# Mean switching energy of a coupled bus with random data

**Result.** A bus has $N$ parallel wires. Each wire has capacitance $C_g$ to ground and capacitance $C_c$ to each adjacent wire, and all wires switch simultaneously between $0$ and $V$. If the bits are independent and equiprobable, across the wires and from cycle to cycle, the mean energy dissipated per wire and cycle is

$$
\bar D_N=\frac{V^2}{4}\left[C_g+2\left(1-\frac1N\right)C_c\right],
\qquad
\bar D_\infty=\frac{(C_g+2C_c)\,V^2}{4}.
$$

The second form is the wide-bus limit $N\to\infty$ at fixed $C_g$, $C_c$ and $V$.

**Conventions and premises.**

- The capacitances are totals for the full wire length and do not depend on voltage. The two outer wires have one neighbour each, so the bus has $N-1$ coupling capacitors, with $N\ge 2$.
- Bit 1 connects a wire through its driver to an ideal supply rail at $V$; bit 0 connects it to ground. Charge returned to the supply rail counts as negative supplied charge.
- No current passes through a driver directly from the supply rail to ground, and there is no leakage.
- Every wire settles to its rail voltage, and all currents vanish, before the next cycle starts.
- The energy per wire is the energy of the whole bus divided by $N$. This shares each coupling capacitor between its two wires without a separate rule.

Unprimed quantities belong to the settled state before a transition, primed ones to the settled state after it.

## Problem 1. Energy dissipated in one transition

Let $u_i$ be the voltage of wire $i$ and $\Delta_i=u_i'-u_i$. Show that a simultaneous transition dissipates

$$
D=\frac{C_g}{2}\sum_{i=1}^{N}\Delta_i^2+\frac{C_c}{2}\sum_{i=1}^{N-1}(\Delta_i-\Delta_{i+1})^2 .
$$

**Solution.** The charge on wire $i$ is the sum of the charges on its capacitor plates:

$$
q_i=C_gu_i+C_c\sum_{j\ \text{next to}\ i}(u_i-u_j).
$$

In matrix form $q=Cu$, where $C$ is symmetric. Its diagonal elements are $C_g+C_c$ for the outer wires and $C_g+2C_c$ for the inner ones. Its elements between adjacent wires are $-C_c$, and all others vanish. The stored energy is $W=\tfrac12u^{T}Cu$.

During the transition, a wire whose new bit is 1 receives the charge $q_i'-q_i$ from the rail at $V$. A wire whose new bit is 0 exchanges charge with ground, which takes no work. Since $u_i'$ equals $V$ or $0$ accordingly, the supply delivers

$$
E=\sum_i u_i'(q_i'-q_i)=u'^{T}C(u'-u).
$$

The part of $E$ that is not stored is dissipated:

$$
\begin{aligned}
D&=E-(W'-W)\\
&=u'^{T}Cu'-u'^{T}Cu-\tfrac12u'^{T}Cu'+\tfrac12u^{T}Cu\\
&=\tfrac12(u'-u)^{T}C(u'-u).
\end{aligned}
$$

The last step uses $u'^{T}Cu=u^{T}Cu'$. Written out capacitor by capacitor, this quadratic form is the stated sum. The resistances do not appear in it, because the energy balance uses the settled end states. $\blacksquare$

## Problem 2. Direct check from the Joule heat of two wires

Two coupled wires have equal, constant driver resistances $r$ and no other resistance. Show by integrating the Joule heat that switching in opposite directions dissipates $(C_g+2C_c)V^2$, and switching in the same direction dissipates $C_gV^2$.

**Solution.** For opposite switching, let wire 1 rise from $0$ to $V$ while wire 2 falls from $V$ to $0$. The circuit equations preserve $u_1+u_2=V$, so $\dot u_2=-\dot u_1$. The current into wire 1 is therefore

$$
i_1=C_g\dot u_1+C_c(\dot u_1-\dot u_2)=(C_g+2C_c)\dot u_1=\frac{V-u_1}{r}.
$$

With $u_1(0)=0$ the solution is

$$
u_1=V\left(1-e^{-t/\tau}\right),\qquad i_1=\frac Vr e^{-t/\tau},\qquad \tau=r(C_g+2C_c).
$$

The current of wire 2 has the same magnitude. The heat in both resistors is

$$
2\int_0^\infty r\,i_1^2\,dt=\frac{2V^2}{r}\,\frac{\tau}{2}=(C_g+2C_c)V^2 .
$$

For switching in the same direction, $u_1=u_2$ throughout. The coupling capacitor carries no current, $\tau=rC_g$, and the same integral gives $C_gV^2$.

Problem 1 gives the same values. Opposite steps have $\Delta_1-\Delta_2=\pm2V$, hence $D=C_gV^2+2C_cV^2$. Equal steps have $\Delta_1-\Delta_2=0$, hence $D=C_gV^2$. $\blacksquare$

## Problem 3. Mean dissipation of one capacitor

Write $\Delta_i=s_iV$ with $s_i\in\{-1,0,1\}$. Show that for random data a ground capacitor dissipates $\tfrac14C_gV^2$ per cycle on average, and a coupling capacitor $\tfrac12C_cV^2$.

**Solution.** The old and new bits of a wire form four equally likely pairs. One pair gives a rise, one a fall, and two give no change:

$$
P(s_i=1)=P(s_i=-1)=\tfrac14,\qquad P(s_i=0)=\tfrac12 .
$$

Hence $\langle s_i\rangle=0$ and $\langle s_i^2\rangle=\tfrac12$. The term $\tfrac12C_gV^2s_i^2$ of Problem 1 has the mean $\tfrac14C_gV^2$.

Different wires carry independent bits, so the probabilities for two neighbours multiply:

| Transition of the pair | Probability | Dissipation of the coupling term |
|---|---|---|
| Neither wire switches | 1/4 | $0$ |
| One wire switches | 1/2 | $\tfrac12C_cV^2$ |
| Both switch, same direction | 1/8 | $0$ |
| Both switch, opposite directions | 1/8 | $2C_cV^2$ |

The mean is

$$
\tfrac12\cdot\tfrac12C_cV^2+\tfrac18\cdot2C_cV^2=\tfrac12C_cV^2 .
$$

Half of this mean comes from transitions of a single wire and half from opposite transitions. $\blacksquare$

## Problem 4. Mean dissipation of the bus

Derive $\bar D_N$ and its wide-bus limit.

**Solution.** The mean of a sum is the sum of the means, even though neighbouring coupling terms share a wire. The bus contains $N$ ground capacitors and $N-1$ coupling capacitors, so

$$
\langle D\rangle=\frac{N C_gV^2}{4}+\frac{(N-1)C_cV^2}{2}.
$$

Division by $N$ gives

$$
\bar D_N=\frac{V^2}{4}\left[C_g+2\left(1-\frac1N\right)C_c\right].
$$

As $N\to\infty$, the number of coupling capacitors per wire tends to 1, and $\bar D_N\to(C_g+2C_c)V^2/4$. The wide-bus form exceeds the finite-bus value by $C_cV^2/(2N)$ per wire, which is the contribution of one missing coupling capacitor spread over $N$ wires. $\blacksquare$

## Problem 5. Mean energy taken from the supply

Show that the mean energy delivered by the supply per cycle equals the mean dissipation, and that both equal $\tfrac14V^2\,\mathrm{tr}\,C$.

**Solution.** From Problem 1, $E=\sum_{ij}C_{ij}(u_i'u_j'-u_i'u_j)$. A bit equals its own square, so $\langle u_i'^2\rangle=V^2/2$. Two independent bits give $V^2/4$, which applies to $\langle u_i'u_j'\rangle$ for $i\ne j$ and to $\langle u_i'u_j\rangle$ for all $i,j$. The off-diagonal terms therefore cancel, and each diagonal term leaves $V^2/2-V^2/4$:

$$
\langle E\rangle=\frac{V^2}{4}\sum_iC_{ii}=\frac{V^2}{4}\,\mathrm{tr}\,C
=\frac{V^2}{4}\left[NC_g+2(N-1)C_c\right].
$$

This is $\langle D\rangle$ of Problem 4. The equality also follows from the energy balance: the bits have the same distribution before and after the transition, so $\langle W'-W\rangle=0$. In a single cycle $E$ and $D$ differ by the change in stored energy. $\blacksquare$

## Problem 6. Simultaneous and staggered switching

Suppose instead that the wires switch one after another within the cycle, each transition settling before the next begins. Show that the mean dissipation is unchanged, while the variance of the bus dissipation in one cycle falls by $\tfrac14(N-1)C_c^2V^4$.

**Solution.** When wire $i$ switches alone, Problem 1 gives $\tfrac12C_{ii}s_i^2V^2$. The staggered cycle dissipates

$$
D_{\mathrm{st}}=\frac{V^2}{2}\sum_iC_{ii}s_i^2 .
$$

Expanding the squares in Problem 1 gives, for simultaneous switching,

$$
D=D_{\mathrm{st}}-C_cV^2X,\qquad X=\sum_{i=1}^{N-1}s_is_{i+1}.
$$

Since $\langle s_is_{i+1}\rangle=\langle s_i\rangle\langle s_{i+1}\rangle=0$, the means of $D$ and $D_{\mathrm{st}}$ agree.

For the variance, every term of $\langle D_{\mathrm{st}}X\rangle$ contains an odd power of at least one $s_i$ and vanishes by the symmetry $s_i\to-s_i$. The same argument removes the products of different pairs in $X^2$, which leaves $\langle X^2\rangle=(N-1)\langle s_i^2\rangle^2=(N-1)/4$. Thus

$$
\mathrm{Var}\,D=\mathrm{Var}\,D_{\mathrm{st}}+\frac{(N-1)C_c^2V^4}{4}.
$$

Because $s_i^4=s_i^2$, the variance of $s_i^2$ is $\tfrac12-\tfrac14=\tfrac14$, and

$$
\mathrm{Var}\,D_{\mathrm{st}}=\frac{V^4}{16}\left[2(C_g+C_c)^2+(N-2)(C_g+2C_c)^2\right].
$$

Staggering thus narrows the spread of the energy per cycle without lowering its mean. $\blacksquare$

## Problem 7. A 32-bit interposer bus at 0.4 V

A model interposer bus has 32 wires and a swing of 0.4 V. Its assumed parameters are a ground capacitance of 0.08 pF/mm, a coupling capacitance of 0.06 pF/mm to each neighbour, a wire length of 2 mm and a clock frequency of 2 GHz. Each wire carries one new random bit per clock cycle. Find the mean energy per bit, the mean power, the standard deviation of the energy per cycle and the largest energy that one cycle can dissipate.

**Solution.** Multiplication by the length gives $C_g=$ 0.160 pF and $C_c=$ 0.120 pF.

**Mean energy.** Problem 4 with $N=$ 32 gives

$$
\bar D_N=\frac{V^2}{4}\left[C_g+2\left(1-\frac1N\right)C_c\right],
$$

which is 15.7 fJ per wire and cycle. Since each wire carries one bit per cycle, this is also the mean energy per bit. The wide-bus form gives 16 fJ, which is higher by 1.91 %. The coupling capacitors account for 59.2 % of the finite-bus mean.

The mean energy per wire and cycle is plotted against the number of wires $N$, with $C_g=$ 0.160 pF, $C_c=$ 0.120 pF and $V=$ 0.4 V held fixed; only the points at whole $N$ correspond to actual buses. It rises from 11.2 fJ for two wires towards the wide-bus limit of 16 fJ, steeply at first and then ever more slowly.

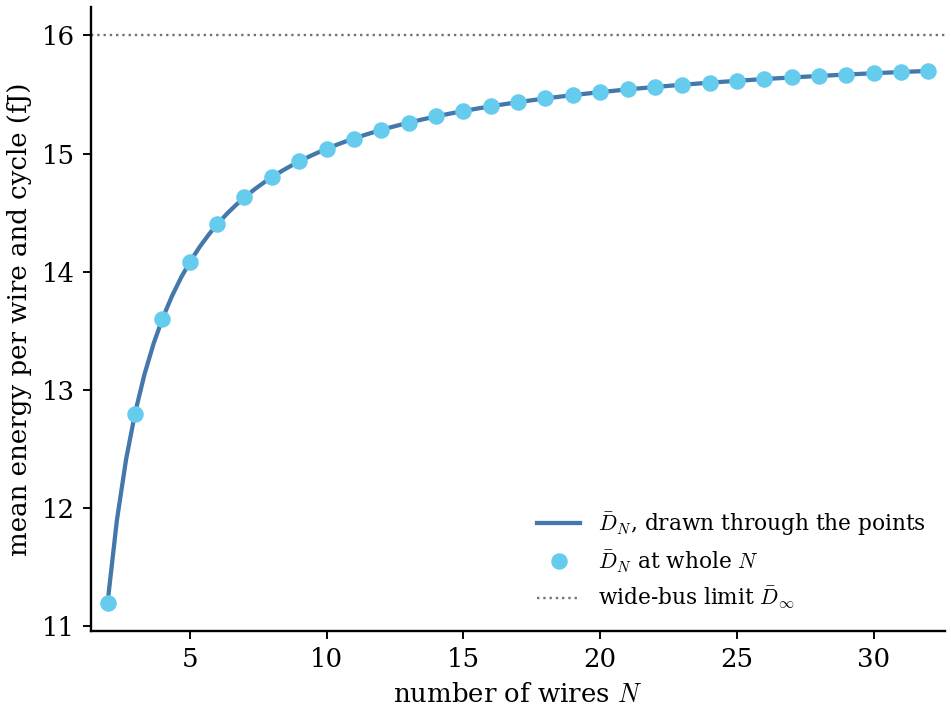

**Mean power.** The whole bus dissipates $N\bar D_N=$ 502 fJ per cycle on average. At clock frequency $f$ the mean power is

$$
P=fN\bar D_N ,
$$

or 1.00 mW. By Problem 5 this is also the mean power drawn from the supply.

**Spread.** Problem 6 gives a standard deviation of 104 fJ for the bus energy in one cycle with simultaneous switching. With fully staggered switching it would be 89.1 fJ, at the same mean power.

**Largest energy.** In the sum of Problem 1, $\Delta_i^2\le V^2$ and $(\Delta_i-\Delta_{i+1})^2\le4V^2$. All these bounds are reached together when every wire switches and adjacent wires switch in opposite directions. Hence

$$
D_{\max}=\frac{NC_gV^2}{2}+2(N-1)C_cV^2 ,
$$

which is 1600 fJ, or 3.18 times the mean energy per cycle.

For this model bus, the mean energy per bit is 15.7 fJ and the mean power is 1.00 mW. $\blacksquare$